# The simple-phase criterion for the 3jm symbols of a triad $(a\,a\,a)$

The three columns of a 3jm symbol of the triad $(a\,a\,a)$ carry the same irreducible representation, so permuting them turns one table of symbols into another table for the same triad. We derive the condition under which the tables can be chosen so that each permutation multiplies each table by a sign, and we express that condition through characters. At each prompt marked **Predict**, work out your answer before reading on.

## 1. Premises and conventions

**The representation.** $G$ is a finite group of order $|G|$. The label $a$ denotes an irreducible representation by unitary matrices $D(R)$ on a complex space $V$ of dimension $d$. In an orthonormal basis $e_m$ the action is $Re_m=\sum_p e_pD_{pm}(R)$, and the character is $\chi(R)=\operatorname{tr}D(R)$.

**The triple product.** The same basis and the same matrices are used in all three columns. A tensor $T=\sum T_{ijk}\,e_i\otimes e_j\otimes e_k$ transforms under the unitary operator $U(R)=D(R)\otimes D(R)\otimes D(R)$:

$$[U(R)T]_{ijk}=\sum_{p,q,s}D_{ip}(R)\,D_{jq}(R)\,D_{ks}(R)\,T_{pqs}.\tag{1}$$

The scalar product is $\langle T|T'\rangle=\sum T_{ijk}^*T'_{ijk}$.

**The symbols.** A tensor is an *invariant* if $U(R)T=T$ for every $R$. The invariants form a subspace $W$ of dimension $n$. Choose an orthonormal basis $T^1,\dots,T^n$ of $W$. The 3jm symbols are defined as its components,

$$\begin{pmatrix}a&a&a\\m_1&m_2&m_3\end{pmatrix}^{r}=T^r_{m_1m_2m_3},\qquad r=1,\dots,n.\tag{2}$$

The index $r$ is the multiplicity label. With the basis of $V$ fixed, the freedom left in the symbols is an $n\times n$ unitary mixing of the $T^r$.

**Simple phase.** The triad is called *simple phase* if the $T^r$ can be chosen so that every permutation of the columns multiplies each $T^r$ by a phase factor. The factor may depend on $r$ and on the permutation, but not on $m_1,m_2,m_3$. For $n=0$ the requirement is empty and counts as satisfied.

We use Schur's lemma, the orthogonality of characters, Lagrange's theorem and the spectral theorem for unitary operators.

> **Predict.** Hold the third index of $T^r$ fixed. How do the resulting vectors of $V\otimes V$ transform?

Write $T^r=\sum_m w^r_m\otimes e_m$, with $w^r_m=\sum_{ij}T^r_{ijm}\,e_i\otimes e_j$. Because $T^r$ is invariant, applying $D\otimes D$ to the first two factors has the same effect as applying $D^{-1}=D^\dagger$ to the third. Comparing the coefficients of $e_m$ gives

$$(D\otimes D)\,w^r_m=\sum_p w^r_p\,D^*_{pm}.$$

The vectors therefore carry the conjugate representation $a^*$. For fixed $r,r'$ the matrix of overlaps $\langle w^r_m|w^{r'}_{m'}\rangle$ commutes with every $D^*(R)$, so by Schur's lemma it is a multiple of the unit matrix. Its trace is $\langle T^r|T^{r'}\rangle=\delta_{rr'}$, which fixes the multiple:

$$\sum_{i,j}\left(T^r_{ijm}\right)^*T^{r'}_{ijm'}=\frac{\delta_{rr'}\,\delta_{mm'}}{d}.\tag{3}$$

Thus $\sqrt d\,T^r_{ijm}$ are Clebsch–Gordan coefficients that couple $a\otimes a$ to $a^*$.

## 2. Taking traces over the invariants

> **Predict.** Which combination of the operators $U(R)$ leaves every invariant unchanged and turns any other tensor into an invariant or into zero?

Take the group average

$$P=\frac1{|G|}\sum_R U(R).$$

Multiplication by a fixed element $R'$ reorders the group, so $U(R')P=P$, and every image $PT$ lies in $W$. If $T$ is already in $W$, each term of the average returns $T$, so $PT=T$. Hence $P^2=P$. Since $U(R)^\dagger=U(R^{-1})$, we also have $P^\dagger=P$. The operator $P$ is the orthogonal projector onto $W$.

Now let $Y$ be an operator that commutes with every $U(R)$. For $T$ in $W$ we find $U(R)YT=YU(R)T=YT$, so $Y$ maps $W$ into itself. The product $YP$ acts as $Y$ on $W$ and annihilates the orthogonal complement of $W$. Its trace over the whole space is therefore the trace of $Y$ over $W$:

$$\operatorname{tr}_WY=\operatorname{tr}(YP)=\frac1{|G|}\sum_R\operatorname{tr}[\,Y\,U(R)\,].\tag{4}$$

Equation (4) gives traces over $W$ without requiring a single invariant to be constructed.

## 3. Column permutations act on the invariants

Define an exchange $X$ and a cyclic shift $Z$ by

$$(XT)_{ijk}=T_{jik},\qquad (ZT)_{ijk}=T_{jki}.\tag{5}$$

On a product of three vectors they act as

$$X(x\otimes y\otimes z)=y\otimes x\otimes z,\qquad Z(x\otimes y\otimes z)=z\otimes x\otimes y.$$

Both permute an orthonormal basis, so both are unitary. Applying them in succession to a product gives

$$X^2=1,\qquad Z^3=1,\qquad XZX=Z^2.\tag{6}$$

For the last relation, note that each side sends $x\otimes y\otimes z$ to $y\otimes z\otimes x$. The six permutations of the columns, which form the group $S_3$, are represented by the even operators $1,Z,Z^2$ and the odd operators $X,XZ,XZ^2$.

> **Predict.** Is a permuted invariant again an invariant? Which premise decides this?

It is, because the same matrix $D(R)$ acts in each column. For example, both $ZU(R)$ and $U(R)Z$ send $x\otimes y\otimes z$ to $Dz\otimes Dx\otimes Dy$, and products span the whole space. The same argument applies to $X$. By Section 2, the permutations map $W$ into itself.

A permuted table of symbols is consequently a linear combination of the $n$ original tables. The question is whether one choice of the $T^r$ makes all six permutation matrices diagonal at once.

## 4. The possible phases

> **Predict.** The relation $Z^3=1$ allows the eigenvalues $1$, $\omega$ and $\omega^2$, where $\omega=e^{2\pi i/3}$. Can a table of a simple-phase triad acquire the factor $\omega$ under a cyclic shift?

It cannot. Suppose that a nonzero tensor obeys $XT=\xi T$ and $ZT=\zeta T$. The three relations (6) give

$$\xi^2=1,\qquad \zeta^3=1,\qquad \xi^2\zeta=\zeta^2.$$

The first and third imply $\zeta=\zeta^2$, and $\zeta\ne0$ by the second. Therefore $\zeta=1$ and $\xi=\pm1$, which leaves two cases.

- For $\xi=+1$ the tensor is unchanged by all six permutations. It is *totally symmetric*, with symmetry label $[3]$.
- For $\xi=-1$ it is unchanged by the even permutations and reverses sign under the odd ones. It is *totally antisymmetric*, with label $[111]$.

A triad is thus simple phase if and only if $W$ has an orthonormal basis in which each member is totally symmetric or totally antisymmetric.

## 5. The mixed cube

By the spectral theorem, $V\otimes V\otimes V$ is the orthogonal sum of the eigenspaces $L_0,L_1,L_2$ of $Z$, with eigenvalues $1,\omega,\omega^2$. Each is mapped into itself by $G$, because $U(R)$ commutes with $Z$.

> **Predict.** If $T$ lies in $L_1$, where does $XT$ lie?

Equation (6) gives $ZX=XZ^2$. If $ZT=\lambda T$, then

$$Z(XT)=XZ^2T=\lambda^2\,(XT).$$

So $X$ maps $L_0$ into itself and interchanges $L_1$ with $L_2$.

On $L_0$ we can diagonalise $X$. Its eigenspaces with eigenvalues $+1$ and $-1$ are the symmetric cube $V^{[3]}$ and the antisymmetric cube $V^{[111]}$.

The map $X$ from $L_1$ onto $L_2$ is unitary and commutes with $G$, so these two spaces carry equivalent representations of $G$. We call this representation the *mixed cube* $V^{[21]}$. With this convention the mixed cube occurs twice:

$$V\otimes V\otimes V\cong V^{[3]}\oplus V^{[111]}\oplus V^{[21]}\oplus V^{[21]}.$$

Since $G$ preserves each summand, a tensor is invariant if and only if each of its four parts is invariant. Let $n_{[3]}$, $n_{[111]}$ and $n_{[21]}$ count the independent invariants in the symmetric cube, the antisymmetric cube and *one* copy of the mixed cube. Then

$$n=n_{[3]}+n_{[111]}+2n_{[21]}.\tag{7}$$

The mixed invariants come in pairs. Take an orthonormal basis of the invariants in $L_1$, and join each member $T$ to its partner $XT$ in $L_2$. On the plane spanned by $T$ and $XT$ the permutations have the matrices

$$Z=\begin{pmatrix}\omega&0\\0&\omega^2\end{pmatrix},\qquad X=\begin{pmatrix}0&1\\1&0\end{pmatrix}.\tag{8}$$

The two eigenvalues of $Z$ differ, and $X$ interchanges the two eigenvectors. No line in the plane is preserved by both operators, so (8) is an irreducible two-dimensional representation of $S_3$.

> **Predict.** Can a unitary mixing of all $n$ invariants, including the symmetric and antisymmetric ones, remove such a pair?

It cannot. If the triad is simple phase, Section 4 shows that $ZT^r=T^r$ for every member of a basis of $W$. Then $Z$ is the identity on $W$, so $W$ contains no eigenvector with eigenvalue $\omega$, and $n_{[21]}=0$.

Conversely, if $n_{[21]}=0$, then $W$ is the orthogonal sum of its symmetric and antisymmetric parts. An orthonormal basis of the first, joined to an orthonormal basis of the second, is a simple-phase basis. We have proved both directions of

$$(a\,a\,a)\ \text{is simple phase}\iff n_{[21]}=0.\tag{9}$$

## 6. Three traces

To turn (9) into a statement about characters, apply (4) with $Y=1$, $X$ and $Z$.

> **Predict.** The trace of $U(R)$ is $\chi(R)^3$. What do the traces of $XU(R)$ and $ZU(R)$ become? Follow the way each permutation links the matrix indices.

Combine (1) with (5), and suppress the argument $R$:

$$[XUT]_{ijk}=\sum_{p,q,s}D_{jp}D_{iq}D_{ks}T_{pqs},\qquad [ZUT]_{ijk}=\sum_{p,q,s}D_{jp}D_{kq}D_{is}T_{pqs}.$$

The diagonal elements have $(p,q,s)=(i,j,k)$. Summing them and using $D(R)^2=D(R^2)$ and $D(R)^3=D(R^3)$ gives

$$\operatorname{tr}[XU(R)]=\sum_{i,j,k}D_{ij}D_{ji}D_{kk}=\chi(R^2)\,\chi(R),$$

$$\operatorname{tr}[ZU(R)]=\sum_{i,j,k}D_{ik}D_{kj}D_{ji}=\chi(R^3).$$

The exchange links two of the matrices into one trace, and the cyclic shift links all three. Denote the traces of $1$, $X$ and $Z$ over $W$ by $\psi_1$, $\psi_X$ and $\psi_Z$. Equation (4) yields

$$\psi_1=\frac1{|G|}\sum_R\chi(R)^3,\qquad \psi_X=\frac1{|G|}\sum_R\chi(R^2)\chi(R),\qquad \psi_Z=\frac1{|G|}\sum_R\chi(R^3).\tag{10}$$

Here $\psi_1=n$. By character orthogonality, the first sum is also the multiplicity of $a^*$ in $a\otimes a$, so the vectors $w^r_m$ of Section 1 account for every copy of $a^*$ in that product.

The same traces give the character of the mixed cube. The operator $(1+\omega^2Z+\omega Z^2)/3$ equals $1$ on $L_1$ and vanishes on $L_0$ and $L_2$, because $1+\omega+\omega^2=0$. Also, $Z^2U=X(ZU)X$ has the same trace as $ZU$. Multiplying the projector by $U(R)$ and taking the trace gives

$$\chi^{[21]}(R)=\frac{\chi(R)^3+(\omega^2+\omega)\chi(R^3)}{3}=\frac{\chi(R)^3-\chi(R^3)}{3}.\tag{11}$$

## 7. The criterion

> **Predict.** What does each kind of invariant contribute to $\psi_X$ and to $\psi_Z$? Which difference of traces isolates the mixed pairs?

A symmetric invariant contributes $1$ to all three traces. An antisymmetric one contributes $1$, $-1$ and $1$ to $\psi_1$, $\psi_X$ and $\psi_Z$. By (8), a mixed pair contributes $2$, $0$ and $\omega+\omega^2=-1$. Therefore

$$\psi_1=n_{[3]}+n_{[111]}+2n_{[21]},\qquad \psi_X=n_{[3]}-n_{[111]},\qquad \psi_Z=n_{[3]}+n_{[111]}-n_{[21]}.$$

Subtracting the third equation from the first gives $\psi_1-\psi_Z=3n_{[21]}$. Adding twice the third to the first gives $\psi_1+2\psi_Z=3(n_{[3]}+n_{[111]})$. The second equation then separates the two remaining counts:

$$n_{[3]}=\frac{\psi_1+3\psi_X+2\psi_Z}{6},\qquad n_{[111]}=\frac{\psi_1-3\psi_X+2\psi_Z}{6},\qquad n_{[21]}=\frac{\psi_1-\psi_Z}{3}.\tag{12}$$

The last expression is the group average of the character (11). Combining it with (9) and (10) gives the result.

**Simple-phase criterion.** Let $a$ be an irreducible unitary representation of a finite group, with the same basis used in all three columns. The 3jm symbols of $(a\,a\,a)$ can be chosen totally symmetric or totally antisymmetric under column permutations if and only if the mixed cube contains no invariant, that is, if and only if

$$\boxed{\;\sum_R\chi(R)^3=\sum_R\chi(R^3)\;}\tag{13}$$

When (13) holds, $\psi_Z=\psi_1$, and the invariants split as $n=n_{[3]}+n_{[111]}$ with

$$n_{[3]}=\frac{\psi_1+\psi_X}{2},\qquad n_{[111]}=\frac{\psi_1-\psi_X}{2}.\tag{14}$$

> **Predict.** Suppose that (13) holds. Does every orthonormal basis of $W$ then have simple phases?

That depends on (14). If both counts are positive, a normalised sum of a symmetric and an antisymmetric invariant is not an eigenvector of $X$, so the basis has to be chosen by diagonalising $X$. If one count is zero, $X$ is $+1$ or $-1$ on all of $W$, and every basis has simple phases.

When (13) fails, the size of the failure is the same in every orthonormal basis. Since $Z$ is unitary and $\psi_Z$ is real,

$$\sum_r\lVert T^r-ZT^r\rVert^2=\operatorname{tr}_W\,(2-Z-Z^\dagger)=2(\psi_1-\psi_Z)=6\,n_{[21]}.$$

## 8. What a failure requires

> **Predict.** How large must the multiplicity $n$ and the dimension $d$ be before the criterion can fail?

By (7), a mixed pair needs $n\ge2$. A triad with $n\le1$ is therefore simple phase.

For $d=1$ the character is the representation itself, so $\chi(R^3)=\chi(R)^3$ and (13) holds term by term. For $d=2$, let $\lambda_1,\lambda_2$ be the eigenvalues of $D(R)$. Equation (11) becomes

$$\chi^{[21]}(R)=\frac{(\lambda_1+\lambda_2)^3-\lambda_1^3-\lambda_2^3}{3}=\lambda_1\lambda_2(\lambda_1+\lambda_2)=\det D(R)\;\chi(R).$$

Multiplying the matrices of a representation by scalars does not change its stable subspaces. The mixed cube is thus an irreducible representation of dimension two and contains no invariant. A failure requires both $n\ge2$ and $d\ge3$.

> **Predict.** What happens to $\psi_Z$ if $|G|$ is not divisible by 3?

There is then an integer $u$ with $3u\equiv1\pmod{|G|}$. By Lagrange's theorem $R^{3u}=R$, so cubing is a one-to-one map of the group onto itself. Hence $\sum_R\chi(R^3)=\sum_R\chi(R)$, which vanishes for a nontrivial irreducible representation. In that case $n_{[21]}=n/3$, and the criterion fails whenever $n>0$.

Such a case exists. The 20 maps $x\mapsto\alpha x+\beta$ of the integers modulo 5, with $\alpha\ne0$, form a group that permutes five points. Removing the trivial representation from this permutation representation leaves a character equal to the number of fixed points minus one. It is $4$ for the identity, $-1$ for the four nontrivial translations and $0$ for the other maps. Its squares sum to the group order, so it is irreducible. Equation (10) gives $n=(4^3-4)/20=$ 3, and hence $n_{[21]}=$ 1. This triad is not simple phase.

## 9. Numerical illustration: the representation $H$ of $I$ and the $h_u$ shell of C₆₀

We model the $h_u$ shell of C₆₀ as a five-dimensional orbital space that carries the representation $H_u$ of $I_h$, the direct product of the icosahedral rotation group $I$ with the inversion group. Under rotations the shell carries the five-dimensional irreducible representation $H$ of $I$, and the inversion acts on it as $-1$. We take $G=I$, of order 60, and $a=H$.

### The character

The six fivefold axes of an icosahedron lie along the unit vectors

$$\mathbf v_0=(0,0,1),\qquad \mathbf v_k=\frac1{\sqrt5}\left(2\cos\frac{2\pi k}5,\;2\sin\frac{2\pi k}5,\;1\right),\quad k=1,\dots,5.$$

Their scalar products are $\Gamma_{kl}=\mathbf v_k\cdot\mathbf v_l=\delta_{kl}+M_{kl}/\sqrt5$, where $M$ is symmetric with zero diagonal. For $k,l\ge1$ its entries are $M_{0k}=1$, $M_{kl}=1$ if $k-l\equiv\pm1$, and $M_{kl}=-1$ if $k-l\equiv\pm2$, modulo 5.

Assign an orthonormal basis vector $b_k$ to each axis, and let a rotation permute the $b_k$ as it permutes the axes. The sum of the $b_k$ is invariant. Let $V$ be its orthogonal complement, the five-dimensional space of vectors whose components sum to zero. The character on $V$ is the number of fixed axes minus one.

A rotation other than the identity fixes a line if the line is its axis, or if it is a half-turn about a perpendicular axis. A fivefold rotation therefore fixes one of the six axes, and a threefold rotation fixes none. The half-turn about $\mathbf v_0+\mathbf v_5$ fixes the two axes $\mathbf v_2$ and $\mathbf v_3$, and all half-turns are conjugate to it.

> **Predict.** Fill in $\chi(R^2)$ and $\chi(R^3)$ for each class. Which classes return to the identity?

The square of a half-turn and the cube of a threefold rotation are the identity. Every other square or cube has the same order as the rotation itself.

| Class | $E$ | $12C_5$ | $12C_5^2$ | $20C_3$ | $15C_2$ |
|---|---|---|---|---|---|
| $\chi(R)$ | 5 | 0 | 0 | −1 | 1 |
| $\chi(R^2)$ | 5 | 0 | 0 | −1 | 5 |
| $\chi(R^3)$ | 5 | 0 | 0 | 5 | 1 |

The group average of $\chi^2$ is 1, so $V$ is irreducible and is the representation $H$.

### The test

Weighting each class by its size gives

- $\sum_R\chi(R)^3=5^3-20+15=$ 120,
- $\sum_R\chi(R^2)\chi(R)=5^2+20+15\cdot5=$ 120,
- $\sum_R\chi(R^3)=5+20\cdot5+15=$ 120.

Thus $\psi_1=$ 2, $\psi_X=$ 2 and $\psi_Z=$ 2. The multiplicity and the dimension are both large enough to admit a mixed pair, so the bounds of Section 8 do not settle the case.

> **Predict.** Is $(H\,H\,H)$ simple phase? If so, which signs occur?

The first and third sums agree, so (13) holds. Equation (12) gives $n_{[3]}=$ 2, $n_{[111]}=$ 0 and $n_{[21]}=$ 0. Both invariants are totally symmetric, and every choice of the multiplicity basis gives symbols that are unchanged by all column permutations.

### The two invariants

Let $u_l=b_l-\frac16\sum_kb_k$ be the projection of $b_l$ onto $V$, and define

$$T^1=\frac1{\sqrt{N_1}}\sum_l u_l\otimes u_l\otimes u_l,\qquad T^2=\frac1{\sqrt{N_2}}\sum_{i,j,k}M_{ij}M_{jk}M_{ki}\;b_i\otimes b_j\otimes b_k.$$

Both tensors are totally symmetric. The first is invariant because rotations permute the $u_l$. For the second, a rotation sends $\mathbf v_k$ to $\epsilon_k\mathbf v_{\sigma(k)}$, with a permutation $\sigma$ and signs $\epsilon_k$. It preserves scalar products, so $M_{\sigma(k)\sigma(l)}=\epsilon_k\epsilon_lM_{kl}$. Each sign occurs twice in the triple product and cancels, so $T^2$ is invariant.

We must also show that $T^2$ lies in $V\otimes V\otimes V$. The coordinates of the axes give $\sum_k\mathbf v_k\mathbf v_k^{\mathsf T}=2\cdot\mathbf 1$. Hence $\Gamma^2=2\Gamma$ and $M^2=5(\Gamma-\mathbf 1)^2=5\cdot\mathbf 1$. Summing the triple product over $k$ gives $M_{ij}(M^2)_{ji}=5M_{ij}\delta_{ij}=0$, and by symmetry the sums over $i$ and $j$ vanish too.

Since $\langle u_k|u_l\rangle=\delta_{kl}-\frac16$, normalisation requires $N_1=6\,(5/6)^3-6\cdot5\,(1/6)^3=10/3$. The triple product is $\pm1$ for distinct indices and zero otherwise, so $N_2=6\cdot5\cdot4=$ 120. The overlap of the two tensors is proportional to $\sum_lM_{ll}^3=0$. They form an orthonormal basis of $W$.

### The symbols

With $\eta=e^{2\pi i/5}$, choose the orthonormal basis of $V$

$$e_0=\frac{5b_0-\sum_{k=1}^5b_k}{\sqrt{30}},\qquad e_m=\frac1{\sqrt5}\sum_{k=1}^5\eta^{mk}\,b_k,\quad m=\pm1,\pm2.$$

Let $F_m$ be the $6\times6$ diagonal matrix that holds the complex conjugates of the components of $e_m$. Projecting the two tensors onto $e_{m_1}\otimes e_{m_2}\otimes e_{m_3}$ gives

$$T^1_{m_1m_2m_3}=\frac{\operatorname{tr}(F_{m_1}F_{m_2}F_{m_3})}{\sqrt{N_1}},\qquad T^2_{m_1m_2m_3}=\frac{\operatorname{tr}(F_{m_1}MF_{m_2}MF_{m_3}M)}{\sqrt{N_2}}.$$

The rotation by $2\pi/5$ about $\mathbf v_0$ multiplies $e_m$ by $\eta^{-m}$, so a symbol vanishes unless $m_1+m_2+m_3\equiv0\pmod 5$. The relabelling $1\leftrightarrow4$, $2\leftrightarrow3$ of the axes preserves both tensors and turns $e_m$ into $e_{-m}$, its complex conjugate. The symbols are therefore real and unchanged when all three $m$ are reversed. In the table, the second column counts the index triples obtained from the listed one by permutation and reversal.

| $(m_1,m_2,m_3)$ | Triples | $r=1$ | $r=2$ |
|---|---|---|---|
| $(0,0,0)$ | 1 | 0.4000 | 0 |
| $(0,1,-1)$ | 6 | -0.1000 | 0.2236 |
| $(0,2,-2)$ | 6 | -0.1000 | -0.2236 |
| $(1,1,-2)$ | 6 | 0.2449 | 0.1826 |
| $(2,2,1)$ | 6 | 0.2449 | -0.1826 |

The squares, weighted by these counts, sum to 1.0000 for $r=1$ and 1.0000 for $r=2$. Restricted to $m_3=0$ they sum to 0.2000 and 0.2000, which is the value $1/d$ required by (3).

The plot below follows the first three symbols of the table through the mixing $T^1\cos\theta+T^2\sin\theta$, with the basis $e_m$ held fixed, from $T^1$ at $\theta=0$ to $T^2$ at $\theta=\pi/2$. The symbol $(0,0,0)$ falls from 0.4000 to zero, while $(0,1,-1)$ and $(0,2,-2)$ start equal and end with opposite signs. The individual values thus depend on the choice of multiplicity basis, although at every angle the tensor is totally symmetric and its squares with $m_3=0$ sum to $1/d$.

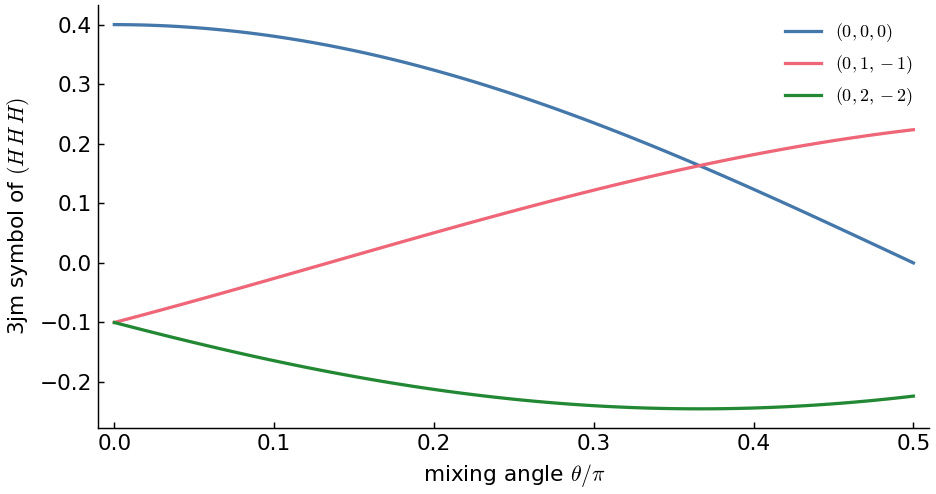

> **Predict.** Restore the inversion. Do these symbols couple three $H_u$ spaces to an invariant of $I_h$? What do they imply for two electrons in the shell?

On $H_u\otimes H_u\otimes H_u$ the inversion acts as $(-1)^3=-1$, so that product has no invariant of $I_h$. On $H_u\otimes H_u\otimes H_g$, where $H_g$ is the even partner of $H_u$, it acts as $+1$, so both invariants of $I$ survive and the table applies to this triad.

The character of $H$ is real, so $H^*$ is equivalent to $H$. By (3), the tabulated symbols multiplied by $\sqrt5$ give two orthonormal sets of two-electron orbital states of symmetry $H_g$, and by Section 6 there are no further sets. Both are symmetric under exchange of the electrons, because $XT^r=T^r$. The Pauli principle then requires the antisymmetric spin state. The configuration $h_u^2$ therefore contains 2 singlet terms ${}^1H_g$ and no triplet term ${}^3H_g$.